# Free-carrier absorption floor at fixed sheet resistance

## Problem

A conducting film of sheet resistance $R_s$ is lit at normal incidence by light of angular frequency $\omega$, below its interband threshold.

**(a)** Derive its single-pass absorptance in the Drude model.

**(b)** Reduce the result for $\omega\tau\gg1$ and weak absorption, where $\tau$ is the relaxation time, and bound the error of the reduction.

**(c)** Show why the carrier density drops out at fixed refractive index.

**(d)** Find the lower limit of the absorptance when the index is allowed to follow the carrier density.

**(e)** Evaluate the results for a model of SnO₂:F with 8 Ω per square at a vacuum wavelength of 1000 nm.

## Premises and conventions

1. **Film.** The film is homogeneous, isotropic and non-magnetic, and has thickness $d$. Its response to the electric field is linear and local.
2. **Carriers.** It contains electrons of density $N$, charge $-e$ and effective mass $m^*$. Their drift velocity relaxes with one time $\tau$, which is the same for direct current and at the frequency $\omega$. The quantities $N$ and $\tau$ are independent parameters.
3. **Background.** The photon energy lies below the interband threshold. All polarisation other than that of the free carriers is described by a real, positive relative permittivity $\varepsilon_\infty$ that does not depend on $N$.
4. **Single pass.** A plane wave travels along $z$ from the entrance face $z=0$ to the exit face $z=d$. The single-pass absorptance $A$ is the fraction of the intensity of this forward wave, taken just inside the entrance face, that is lost on the way to the exit face. Reflections at the faces and the interference they cause are not part of this definition.

SI units are used. Fields are the real parts of complex amplitudes multiplied by $e^{-i\omega t}$, and the vacuum wavelength is $\lambda=2\pi c/\omega$. The impedance of free space is

$$Z_0=\mu_0c=\frac{1}{\varepsilon_0c},$$

with the value 377 Ω. The complex refractive index is written $\tilde n=n_r+i\kappa$.

## Solution

### (a) Single-pass absorptance

**Step 1. Conductivity.** By premise 2 the drift velocity $v$ in a field $E$ obeys

$$m^*\frac{dv}{dt}=-eE-\frac{m^*v}{\tau}.$$

In the steady oscillating state $d/dt$ becomes $-i\omega$, so that

$$v=-\frac{e\tau}{m^*}\,\frac{E}{1-i\omega\tau}.$$

The current density is $j=-Nev=\sigma E$, which gives

$$\sigma(\omega)=\frac{\sigma_0}{1-i\omega\tau},\qquad \sigma_0=\frac{Ne^2\tau}{m^*}. \tag{1}$$

Multiplying numerator and denominator by $1+i\omega\tau$ separates $\sigma=\sigma_1+i\sigma_2$ into

$$\sigma_1=\frac{\sigma_0}{1+\omega^2\tau^2},\qquad \sigma_2=\frac{\sigma_0\,\omega\tau}{1+\omega^2\tau^2}. \tag{2}$$

**Step 2. Sheet resistance.** A strip of length $\ell$ and width $w$ has the direct-current resistance $\ell/(\sigma_0wd)$. The sheet resistance is the resistance of a square, $\ell=w$:

$$R_s=\frac{1}{\sigma_0d}=\frac{m^*}{Ne^2\tau d}. \tag{3}$$

The same $\tau$ enters (2) and (3) by premise 2. Hence the sheet resistance fixes the product of thickness and dissipative conductivity at the optical frequency:

$$\sigma_1d=\frac{1}{R_s\,(1+\omega^2\tau^2)}. \tag{4}$$

**Step 3. The wave in the film.** Take $E$ along $x$ and the magnetic field $H$ along $y$. Faraday's law and the Ampère–Maxwell law read

$$\frac{dE}{dz}=i\omega\mu_0H,\qquad -\frac{dH}{dz}=(\sigma-i\omega\varepsilon_0\varepsilon_\infty)E=-i\omega\varepsilon_0\varepsilon E.$$

The last equality defines the relative permittivity $\varepsilon=\varepsilon_\infty+i\sigma/(\varepsilon_0\omega)$. With (2), its real and imaginary parts are

$$\varepsilon_1=\varepsilon_\infty-s,\qquad \varepsilon_2=\frac{\sigma_1}{\varepsilon_0\omega}=\frac{s}{\omega\tau},\qquad s=\frac{Ne^2\tau^2}{\varepsilon_0m^*(1+\omega^2\tau^2)}. \tag{5}$$

Eliminating $H$ gives $d^2E/dz^2=-(\omega/c)^2\varepsilon E$. The forward solution, with $H$ taken from Faraday's law, is

$$E=E_0\,e^{i\omega\tilde nz/c},\qquad H=\frac{\tilde n}{Z_0}E,\qquad \tilde n^2=\varepsilon. \tag{6}$$

The real and imaginary parts of $\tilde n^2=\varepsilon$ are

$$n_r^2-\kappa^2=\varepsilon_1,\qquad 2n_r\kappa=\varepsilon_2. \tag{7}$$

Since $\varepsilon_2>0$, the root with $n_r>0$ has $\kappa>0$, and the wave decays as it advances. Combining the first relation in (7) with $n_r^2+\kappa^2=|\varepsilon|$ gives

$$n_r^2=\frac{|\varepsilon|+\varepsilon_1}{2},\qquad \kappa^2=\frac{|\varepsilon|-\varepsilon_1}{2},\qquad |\varepsilon|=\sqrt{\varepsilon_1^2+\varepsilon_2^2}. \tag{8}$$

**Step 4. Absorption coefficient.** The intensity is the time-averaged Poynting flux. From (6),

$$I(z)=\tfrac12\,\mathrm{Re}(EH^*)=\frac{n_r|E_0|^2}{2Z_0}\,e^{-\alpha z},\qquad \alpha=\frac{2\omega\kappa}{c}. \tag{9}$$

Substitute $\kappa=\varepsilon_2/(2n_r)$ from (7), and then $\varepsilon_2$ from (5):

$$\alpha=\frac{\omega\varepsilon_2}{c\,n_r}=\frac{\sigma_1}{\varepsilon_0c\,n_r}=\frac{Z_0\sigma_1}{n_r}. \tag{10}$$

Equations (9) and (10) give $-dI/dz=\alpha I=\tfrac12\sigma_1|E|^2$. This is the mean Joule heat per unit volume and time, $\tfrac12\mathrm{Re}(jE^*)$, so the intensity lost by the wave is absorbed by the carriers.

**Step 5. Absorptance.** By premise 4, $A=1-I(d)/I(0)$. Multiplying (10) by $d$ and inserting (4) gives the optical depth $a=\alpha d$ and the absorptance:

$$A=1-e^{-a},\qquad a=\frac{Z_0}{n_rR_s\,(1+\omega^2\tau^2)}. \tag{11}$$

No expansion has been made, so (11) holds under premises 1–4 for any $\omega\tau$ and any optical depth.

### (b) High-frequency, weak-absorption limit

**Step 6. Reduction.** For $\omega\tau\gg1$, replace $1+\omega^2\tau^2$ by $\omega^2\tau^2$. For weak absorption, meaning $a\ll1$, replace $1-e^{-a}$ by $a$. Then

$$\boxed{A\simeq A_0=\frac{Z_0}{n_rR_s\,\omega^2\tau^2}} \tag{12}$$

The range of validity is that of premises 1–4 together with $\omega\tau\gg1$ and $a\ll1$.

**Step 7. Error of the reduction.** The first replacement changes the optical depth by

$$A_0-a=\frac{A_0}{1+\omega^2\tau^2}>0.$$

For the second, integrate the inequality $1-u<e^{-u}<1$, valid for $u>0$, from $0$ to $a$. This gives $a-a^2/2<A<a$, and therefore $0<a-A<a^2/2<A_0^2/2$. Adding the two differences and dividing by $A_0$ yields

$$0<\frac{A_0-A}{A_0}<\frac{1}{1+\omega^2\tau^2}+\frac{A_0}{2}. \tag{13}$$

Thus (12) overestimates (11), and each of the two conditions in Step 6 makes one term of the bound small.

### (c) Cancellation of the carrier density

**Step 8. Number of carriers and absorption per carrier.** The optical depth is the number of carriers per unit area, $Nd$, multiplied by the absorption cross-section of one carrier, $\Sigma=\alpha/N$. Equation (3) gives the first factor, and (1), (2) and (10) give the second:

$$Nd=\frac{m^*}{e^2\tau R_s},\qquad \Sigma=\frac{Z_0e^2\tau}{n_rm^*(1+\omega^2\tau^2)}\simeq\frac{Z_0e^2}{n_rm^*\omega^2\tau}. \tag{14}$$

The last form holds for $\omega\tau\gg1$. At fixed $R_s$, $\tau$ and $n_r$, neither factor contains $N$. Doubling the density doubles $\alpha$ and halves the thickness needed to reach $R_s$, which leaves $\alpha d$ unchanged. The factor $e^2/m^*$ cancels in the product as well.

For $\omega\tau\gg1$ and at fixed $n_r$, each factor in (14) supplies one power of $1/\tau$. A longer relaxation time then reduces the number of carriers needed for the sheet resistance, and it reduces the absorption by each of them. At fixed $n_r$, $R_s$ and $\omega$, a change of doping can therefore alter $A$ through $\tau$, but not through $N$ itself.

**Step 9. Form in terms of mobility.** With the direct-current mobility $\mu=e\tau/m^*$ and $\omega=2\pi c/\lambda$, equation (12) becomes

$$A_0=\frac{Z_0\,e^2\lambda^2}{4\pi^2c^2\,n_rR_s\,(m^*\mu)^2}. \tag{15}$$

At fixed index, $A_0$ grows as $\lambda^2$ and as $1/R_s$. Two films with equal index and sheet resistance have the same absorptance at a given wavelength if their products $m^*\mu$ are equal.

### (d) The floor

**Step 10. Upper bound on the index.** By (5) and (8), the index depends on $N$ through $s$. Consider densities for which $\varepsilon_1>0$, that is,

$$N<N_c=\frac{\varepsilon_0\varepsilon_\infty m^*(1+\omega^2\tau^2)}{e^2\tau^2}, \tag{16}$$

and let $\omega\tau\ge\tfrac12$. Equations (5) and (7) give $s=\omega\tau\,\varepsilon_2=2n_r\kappa\,\omega\tau$. Inserting this in $n_r^2-\kappa^2=\varepsilon_\infty-s$ yields

$$n_r^2=\varepsilon_\infty-\kappa\,(2n_r\omega\tau-\kappa). \tag{17}$$

The condition $\varepsilon_1>0$ implies $\kappa<n_r$, and $\omega\tau\ge\tfrac12$ implies $n_r\le2n_r\omega\tau$. The bracket in (17) is therefore positive, and $n_r<\sqrt{\varepsilon_\infty}$.

**Step 11. Lower bound on the absorptance.** In (11), $a$ decreases with $n_r$, and $A$ increases with $a$. Every film with $N<N_c$ and $\omega\tau\ge\tfrac12$ thus obeys

$$A>A_{\min}=1-e^{-a_{\min}},\qquad a_{\min}=\frac{Z_0}{\sqrt{\varepsilon_\infty}\,R_s\,(1+\omega^2\tau^2)}. \tag{18}$$

As $N\to0$ at fixed $\tau$ and $R_s$, the quantity $s$ tends to zero and $n_r\to\sqrt{\varepsilon_\infty}$, while $d\to\infty$ by (3). Hence $A_{\min}$ is the greatest lower bound in this range of densities, and no film of finite thickness attains it. Under the conditions of Step 6 it reduces to (12) with $n_r=\sqrt{\varepsilon_\infty}$.

The bound survives if premise 3 is relaxed to admit a further loss that raises $\varepsilon_2$ and leaves $\varepsilon_1$ and $\sigma_0$ unchanged. By (8), $\kappa$ increases with $\varepsilon_2$ at fixed $\varepsilon_1$, so $a=2\omega\kappa d/c$ increases too.

**Step 12. Relaxation time needed for a target.** In the range of Step 10, an absorptance no greater than a target $A_t$ requires $A_{\min}<A_t$, or $a_{\min}<-\ln(1-A_t)$. Solving (18) for $\tau$ gives the necessary condition

$$\tau>\tau_t=\frac1\omega\left[\frac{Z_0}{\sqrt{\varepsilon_\infty}\,R_s\,\bigl[-\ln(1-A_t)\bigr]}-1\right]^{1/2}, \tag{19}$$

provided the expression under the root is positive.

### (e) Numerical illustration: a model of SnO₂:F

**Data.** The given conditions are $R_s$ = 8 Ω per square and $\lambda$ = 1000 nm. Two compiled values for rutile SnO₂ are used: the band gap of 3.73 eV (Miglio 2020), and the high-frequency dielectric constant parallel to the $c$ axis, 4.175 (Wang 2024). The isotropic model takes the latter as $\varepsilon_\infty$.

The electrons of the fluorine-doped film are described by three assumed parameters: $m^*$ = 0.3 electron masses, $\tau$ = 10 fs and $N$ = 3 × 10²⁰ cm⁻³. The results below are those of this model.

**Frequency.** The photon energy is 1.24 eV, which is below the gap, as premise 3 requires. The angular frequency is 1.88 × 10¹⁵ s⁻¹, so that $\omega\tau$ = 18.8.

**Transport.** The mobility is 58.6 cm²/(V s). Equation (1) gives $\sigma_0$ = 2820 Ω⁻¹ cm⁻¹, and (3) then requires a thickness of 444 nm.

**Optical constants.** Equation (5) gives $\varepsilon_1$ = 3.28 and $\varepsilon_2$ = 0.0475. From (8), $n_r$ = 1.81 and $\kappa$ = 0.0131. The density is below $N_c$ = 1.40 × 10²¹ cm⁻³, so the bound (18) applies.

**Absorptance.** Equation (12) gives

$A_0$ = **0.0733**.

The unexpanded result (11) gives $a$ = 0.0731 and $A$ = 0.0705. The relative difference $(A_0-A)/A_0$ is 0.0384, within the bound of 0.0394 set by (13).

**Change of density.** The table repeats the calculation for a lower and a higher assumed density, with $\tau$ and $m^*$ unchanged and $d$ adjusted to keep $R_s$ fixed. The optical depth is evaluated as $a=2\omega\kappa d/c$.

| $N$ (cm⁻³) | $d$ (nm) | $n_r$ | $a$ | $n_ra$ | $A$ |
|---|---|---|---|---|---|
| 10²⁰ | 1330 | 1.97 | 0.0672 | 0.132 | 0.0650 |
| 3 × 10²⁰ | 444 | 1.81 | 0.0731 | 0.132 | 0.0705 |
| 6 × 10²⁰ | 222 | 1.55 | 0.0857 | 0.132 | 0.0821 |

The product $n_ra$ is the same in all three rows, as (11) requires. The rise of $A$ down the table is therefore due to the fall of the index.

**Floor.** Equation (18) gives $A_{\min}$ = **0.0627**, below every absorptance in the table. A target of $A_t$ = 0.05 lies below this floor, so the model film cannot meet it at any density under $N_c$. By (19), meeting it at the same sheet resistance and wavelength requires a relaxation time longer than 11.2 fs, which for the assumed mass means a mobility above 65.9 cm²/(V s).

The carrier density $N$ is varied below $N_c$ in the figure, which shows the absorptance (11) and its reduction (12) at $\lambda$ = 1000 nm, $\tau$ = 10 fs and $m^*$ = 0.3 electron masses, with $d$ adjusted to keep $R_s$ = 8 Ω per square. At low density $A$ hardly depends on $N$ and approaches the floor $A_{\min}$ = 0.0627 from above, so it never reaches the target $A_t$ = 0.05. At high density it rises because the index falls, and $A_0$ lies slightly above it throughout.

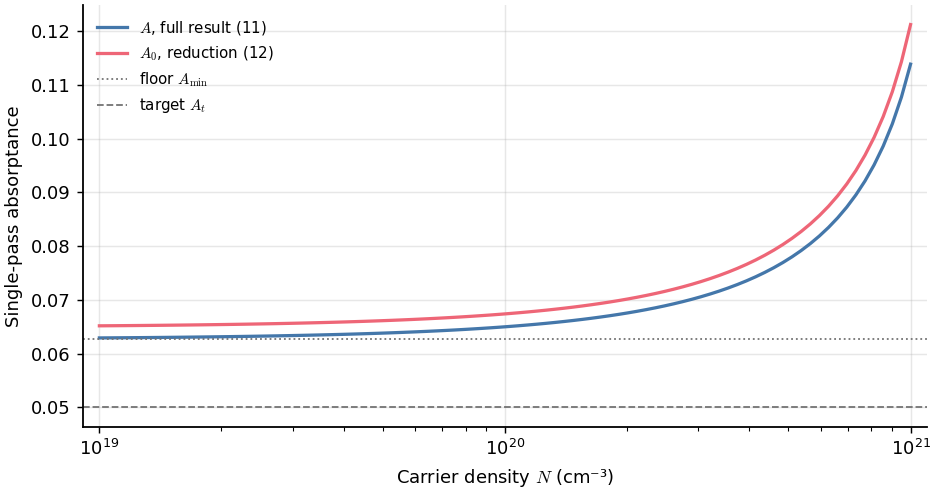

